At a saddle point, a normal-mode analysis gives the same frequencies in any coordinates, because the gradient is zero. Variational transition-state theory needs the same analysis at points further along the steepest-descent path, where the gradient is not zero. The figure follows the bend of a collinear A–B–C model (LEPS potential, masses 2, 1 and 4 u) from the A + BC side, $s<0$, across the saddle. It is computed in three ways:

- **Valence:** both bond lengths stay fixed.
- **Cartesian:** the atoms move along straight lines, which lengthens both bonds slightly.
- **Jacobi:** BC turns about its centre of mass at a fixed distance from A, which lengthens only AB.

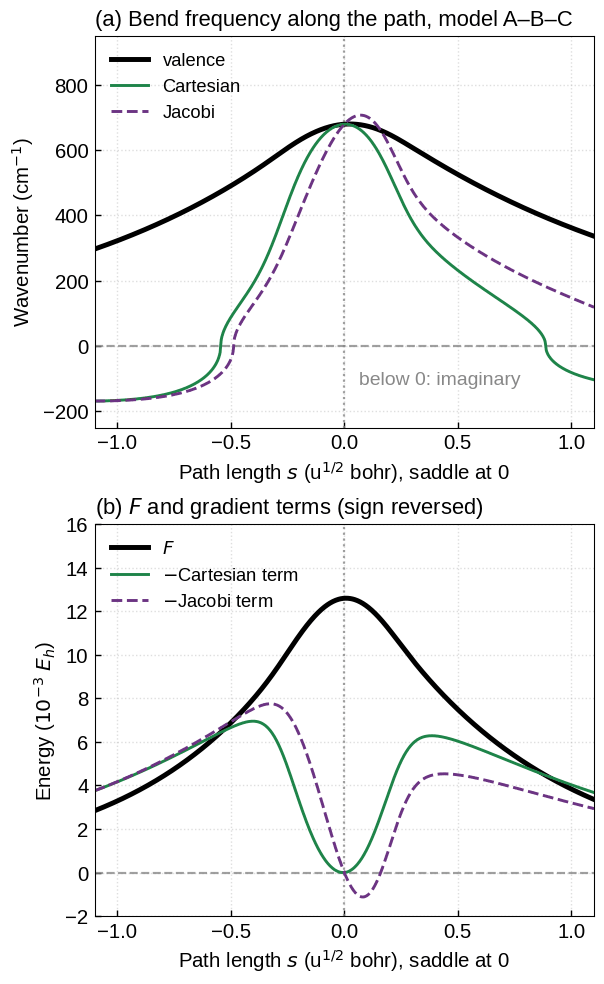

**What carries over.** The squared frequency is still a mass factor times a stiffness. The transverse stretch is also the same in all three schemes, all along this collinear path.

**What changes.** The bending stiffness is no longer just $F$, the second derivative of the energy with bend angle at fixed bond lengths. Lengthening a bond on a slope adds a gradient term, so the effective stiffness in (b) is the height of the black curve above the coloured one. Where they meet, the bend frequency in (a) passes through zero.

**Negligible: a saddle that is not quite converged.** Suppose a gradient of $10^{-4}\,E_h$/bohr is left along AB, which is 1.85 bohr long. In the Jacobi scheme, the more sensitive one to this component, the term is $10^{-4}\times1.85\times0.44\approx8\times10^{-5}\,E_h$, where 0.44 is the geometric factor at the saddle. Against the peak of the black curve this is 0.65%, or about 2 cm⁻¹ in the frequency.

**Moderate: within 0.1 of the saddle.** The Cartesian bend stays within 5% of the valence one. Its green curve in (b) has an almost flat bottom at $s=0$, since the contributions of the two bonds nearly cancel there. The Jacobi term has only AB and no such partner, so it crosses zero steeply. At $s=-0.1$ it already lowers the frequency by about 15%, and just past the saddle it changes sign and stiffens the bend.

**Large: from a few tenths outward.** At $s=0.5$, (b) gives about 6 for the Cartesian term against 7.5 for $F$. One fifth of the stiffness remains, so the frequency should be $\sqrt{0.2}\approx0.45$ of the valence value; the green and black curves in (a) confirm it. Further out, the choice can decide whether the bend is real or imaginary. At the right edge of (a), the two coloured curves disagree even on that.

**Small again, but only between two schemes.** Towards the left edge, green and purple nearly merge, while black stays far above both. Their agreement does not make the bend independent of coordinates, as it is at the saddle. Away from the saddle, a bend frequency needs its coordinates stated with it.